# The best BCl₃ fraction in chlorine: a two-state model of high-k etching

When an etch needs two steps in sequence and each step is fed by a different gas, raising the share of one gas speeds up one step and slows down the other. A surface site with two states turns this competition into a closed formula for the best mixture.

## 1. The model

Take a model film of HfO₂ in a BCl₃–Cl₂ plasma. Let $x$ be the mole fraction of BCl₃ in the two-gas mixture and $1-x$ that of Cl₂, with $0<x<1$. Pressure, ion bombardment and temperature are held fixed while $x$ is varied. Four premises define the model.

1. The surface consists of equivalent, independent sites. Each is the top of a column of layers of thickness $d$, with one formula unit per layer.
2. A site is in one of two states. In state O its top unit still holds its oxygen. In state M the oxygen has gone and the metal is exposed.
3. BCl₃ turns O into M with probability per unit time $k_1=ax$. Cl₂ takes no part in this step.
4. Cl₂ chlorinates and carries off the exposed metal with probability per unit time $k_2=b(1-x)$. BCl₃ takes no part in this step. The site sinks by $d$, and the next layer is uncovered in state O.

The positive constants $a$ and $b$ do not depend on $x$, and there is no reverse step and no deposition. Slow oxygen removal means $a<b$.

> **Predict.** Could a site with a single state, attacked by both gases, have a best mixture between the two pure gases?

No. With one state the two gases remove layers in parallel, so their rates add to give the etch rate $d\,[ax+b(1-x)]$. This is a straight line in $x$, and no mixture beats the faster pure gas. With transition rates linear in $x$, an interior peak needs at least two states.

## 2. Solving the two-state cycle

Let $p_O$ and $p_M=1-p_O$ be the probabilities of the two states. Each state gains what the other loses:

$$
\frac{d}{dt}\begin{pmatrix}p_O\\p_M\end{pmatrix}
=\begin{pmatrix}-k_1&k_2\\k_1&-k_2\end{pmatrix}
\begin{pmatrix}p_O\\p_M\end{pmatrix}. \tag{1}
$$

> **Predict.** If $k_1$ is smaller than $k_2$, which state covers more of the surface in the end? How fast is that coverage approached?

The matrix has determinant zero and trace $-(k_1+k_2)$, so its eigenvalues are $0$ and $-\lambda$, with $\lambda=k_1+k_2$. The eigenvector of eigenvalue zero is the steady state, in which the two flows balance, $k_1p_O=k_2p_M$:

$$
p_O=\frac{k_2}{k_1+k_2},\qquad p_M=\frac{k_1}{k_1+k_2}. \tag{2}
$$

Sites accumulate in the state that waits for the slower step, which is O when $k_1<k_2$. A departure from the steady state decays as $e^{-\lambda t}$.

Start with every site in state O. Equation (1) then gives $p_M(t)=(k_1/\lambda)(1-e^{-\lambda t})$. The mean depth $h$ grows at the rate $k_2p_M(t)$ times the layer thickness, and integration from $h(0)=0$ yields

$$
h(t)=R\left[t-\frac{1-e^{-\lambda t}}{\lambda}\right],\qquad
R=\frac{k_1k_2\,d}{k_1+k_2}. \tag{3}
$$

At long times the depth approaches the line $R\,(t-1/\lambda)$. Thus $R$ is the steady etch rate and $1/\lambda$ is a start-up lag.

> **Predict.** Which quantity is a simple sum over the two steps: the rate or its reciprocal?

The reciprocal. Inverting $R$ in (3) gives $1/R=1/(k_1d)+1/(k_2d)$, or

$$
\frac1R=\frac Ax+\frac B{1-x},\qquad A=\frac1{ad},\quad B=\frac1{bd}. \tag{4}
$$

Oxygen removal takes the time $A/x$ per unit depth, and chlorination takes $B/(1-x)$. The constants $A$ and $B$ are the times per unit depth that each step would take in its own pure gas, and slow oxygen removal means $A>B$. The rate tends to zero at both ends of the range: as $x\to0$ the sites are stuck in O, and as $x\to1$ they are stuck in M.

## 3. Finding the peak

> **Predict.** Is the rate greatest where the two steps take equal times? Decide before differentiating.

The slope of the time per unit depth is

$$
\frac{d}{dx}\frac1R=-\frac A{x^2}+\frac B{(1-x)^2}.
$$

It rises steadily from $-\infty$ to $+\infty$ across the interval, so it has a single zero, and that zero is the minimum of $1/R$. There the time saved on oxygen removal by a little more BCl₃ equals the time lost on chlorination. The condition balances the slopes of the two times, and reads $x/(1-x)=\sqrt{A/B}$. Solving it and substituting in (4) gives

$$
\boxed{\,x^*=\frac{\sqrt A}{\sqrt A+\sqrt B},\qquad
R_{\max}=\frac1{\left(\sqrt A+\sqrt B\right)^2}\,} \tag{5}
$$

For $A>B$ the best mixture has $x^*>1/2$: the slow step receives the larger share of the gas.

Equal times would instead require $x_{\rm eq}=A/(A+B)$. Each step then takes $A+B$ per unit depth, so the rate is $1/[2(A+B)]$. Equation (4) gives the same rate at $x=1/2$, so equalising the steps gains nothing over a half-and-half mixture. Since

$$
2(A+B)-\left(\sqrt A+\sqrt B\right)^2=\left(\sqrt A-\sqrt B\right)^2,
$$

both choices fall short of $R_{\max}$ unless $A=B$.

> **Predict.** At the optimum, is oxygen removal still the slower step? What fraction of the sites is in state O?

In terms of the rate constants, $x^*=\sqrt b/(\sqrt a+\sqrt b)$. Inserting this in $k_1$, $k_2$ and (2) gives

$$
\frac{k_2}{k_1}=\sqrt{\frac AB},\qquad p_O=x^*,\qquad \lambda=\sqrt{ab}. \tag{6}
$$

Oxygen removal remains the slower step. The best mixture reduces the ratio of the two step times from $A/B$, its value at $x=1/2$, to the square root of that value. The fraction of the surface that still holds its oxygen then equals the fraction of BCl₃ in the gas.

## 4. The model with numbers

Assume a layer thickness $d$ of 0.3 nm and rate constants $a$ = 1 s⁻¹ and $b$ = 16 s⁻¹. These are assumed parameters, and the numbers that follow belong to the model and are not data for HfO₂. They give $A$ = 3.33 s/nm and $B$ = 0.2083 s/nm.

> **Predict.** The ratio $A/B$ is 16. How many parts of BCl₃ should be mixed with one part of Cl₂?

The answer is the square root, 4.0 parts. Equation (5) gives $x^*$ = 0.800 and $R_{\max}$ = 0.192 nm/s. The table is computed from the site rates through (2) and (3).

| Mixture | $x$ | $k_1$ (s⁻¹) | $k_2$ (s⁻¹) | $p_O$ | $R$ (nm/s) |
|---|---|---|---|---|---|
| Rich in Cl₂ | 0.2 | 0.200 | 12.8 | 0.985 | 0.0591 |
| Half and half | 0.5 | 0.500 | 8 | 0.941 | 0.141 |
| Optimum | 0.800 | 0.800 | 3.20 | 0.800 | 0.192 |
| Equal step times | 0.941 | 0.941 | 0.941 | 0.500 | 0.141 |
| Starved of Cl₂ | 0.98 | 0.980 | 0.320 | 0.246 | 0.0724 |

The half-and-half and equal-time mixtures both reach 73.5 % of the peak rate. At the optimum a site waits on average 1.25 s in state O and 0.31 s in state M. The start-up lag is 0.25 s, and by (3) a mean depth of 3 nm is reached after 15.9 s.

> **Predict.** You may double either $a$ or $b$ and then readjust the mixture. Which choice gains more?

Write $R_{\max}=d/(a^{-1/2}+b^{-1/2})^2$ and take logarithmic derivatives:

$$
\frac{\partial\ln R_{\max}}{\partial\ln a}=x^*,\qquad
\frac{\partial\ln R_{\max}}{\partial\ln b}=1-x^*.
$$

The constant of the slow step carries the greater weight. Doubling $a$ multiplies the peak rate by 1.71, whereas doubling $b$ multiplies it by 1.13.

## 5. The width of the peak

> **Predict.** With slow oxygen removal, is it safer to miss the optimum toward more Cl₂ or toward more BCl₃?

Equation (5) implies $A=x^{*2}/R_{\max}$ and $B=(1-x^*)^2/R_{\max}$. Put these in (4) and use the identity $x^{*2}(1-x)+(1-x^*)^2x=x(1-x)+(x-x^*)^2$. The result is

$$
\frac{R_{\max}}R=1+\frac{(x-x^*)^2}{x(1-x)}. \tag{7}
$$

The last term is positive except at $x=x^*$, which proves (5) again without calculus. It also shows that $x^*$ fixes the whole shape of $R/R_{\max}$.

Now require $R\ge fR_{\max}$ for a chosen fraction $0<f<1$, and write $\varepsilon=1/f-1$. By (7) the edges of the allowed window obey $(x-x^*)^2=\varepsilon x(1-x)$, a quadratic with roots

$$
x_\pm=\frac{2x^*+\varepsilon\pm\sqrt{\varepsilon^2+4\varepsilon x^*(1-x^*)}}{2(1+\varepsilon)}.
$$

The midpoint of the window is displaced from $x^*$ by $\varepsilon(1-2x^*)/[2(1+\varepsilon)]$, which is negative for $x^*>1/2$. There is therefore more room on the Cl₂ side. For $f$ = 0.95 the model's window runs from 0.694 to 0.876, that is, 0.106 below the optimum and 0.076 above it.

The steady etch rate $R$ is plotted against $x$ for the assumed $a$ = 1 s⁻¹, $b$ = 16 s⁻¹ and $d$ = 0.3 nm, with a horizontal line at $fR_{\max}$ that cuts the curve at the edges of this window. In mixtures rich in Cl₂ the rate follows the limit $x/A$ set by oxygen removal alone; it then bends over to its peak at $x^*$ = 0.800 and drops steeply as the Cl₂ runs out. The mixture with equal step times, $x_{\rm eq}$ = 0.941, already lies on the steep side, outside the window.

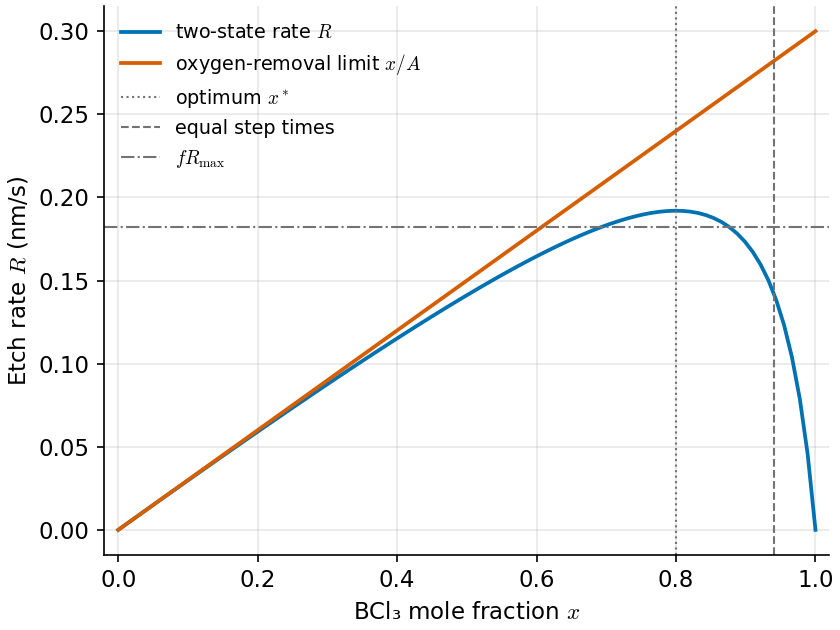

## 6. Comparison with the general statement

The two-state model removes both oxygen atoms of a formula unit in one event. Its constant transition probabilities also make each waiting time exponentially distributed.

> **Predict.** Does (5) survive if the oxygen atoms leave one at a time, or if the waiting times follow another distribution?

It does, under three premises that make no reference to the number of states:

- The steps that remove a layer follow one another without overlap.
- Their mean times add up to $Ad/x$ for oxygen removal and $Bd/(1-x)$ for chlorination, with $A$ and $B$ independent of $x$.
- The total times for successive layers are independent and identically distributed.

Means add, so the mean time per layer is $\tau=d\,[A/x+B/(1-x)]$. By the strong law of large numbers, the time for $N$ layers divided by $N$ tends to $\tau$. The long-time etch rate is then $d/\tau$. This is (4), and (5) and (7) follow from it as before.

As a check, give the site three states, holding two, one and no oxygen atoms. Let each oxygen atom leave at the rate $2k_1$ and the metal at the rate $k_2$. In the steady state the same flow $J$ passes through every link of the cycle, so the three probabilities are $J/(2k_1)$, $J/(2k_1)$ and $J/k_2$. They sum to one, which gives $1/J=1/k_1+1/k_2$. The etch rate $Jd$ is that of (3).

The two models differ in the scatter of the time per layer. An exponential wait of rate $k$ has variance $1/k^2$, and the variances of independent waits add. At the optimum, with the assumed parameters:

| Model | Etch rate (nm/s) | Variance of layer time | Standard deviation (s) |
|---|---|---|---|
| Two states | 0.192 | $1/k_1^2+1/k_2^2$ | 1.29 |
| Three states | 0.192 | $1/(2k_1^2)+1/k_2^2$ | 0.94 |

The two-state model thus reproduces the general steady rate at every $x$, while its variance is a property of its particular steps. A steady curve $R(x)$ determines $A$ and $B$, but it cannot tell these two mechanisms apart.

## 7. Changing one premise

> **Predict.** Suppose that BCl₃ also chlorinates the metal, so that $k_2=b(1-x)+\gamma bx$ with $0<\gamma<1$. Must the best mixture still contain Cl₂?

Introduce $y=(1-\gamma)x$. The time per unit depth becomes

$$
\frac1R=\frac Ax+\frac B{1-(1-\gamma)x}=\frac{(1-\gamma)A}{y}+\frac B{1-y}.
$$

This has the form of (4) with $A$ replaced by $(1-\gamma)A$. Applying (5) to $y$ and converting back gives

$$
x^*_\gamma=\frac1{1-\gamma}\,
\frac{\sqrt{(1-\gamma)A}}{\sqrt{(1-\gamma)A}+\sqrt B}.
$$

This fraction is below one when $\gamma^2A<(1-\gamma)B$, that is, when

$$
\gamma<\gamma_c=\frac2{1+\sqrt{1+4(A/B)}}.
$$

For the assumed rate constants, $\gamma_c$ = 0.221. An assumed $\gamma$ of 0.1 lies below this threshold and moves the optimum from 0.800 to 0.879. For $\gamma\ge\gamma_c$ the time per unit depth falls over the whole range of $x$, and the model etches fastest in pure BCl₃.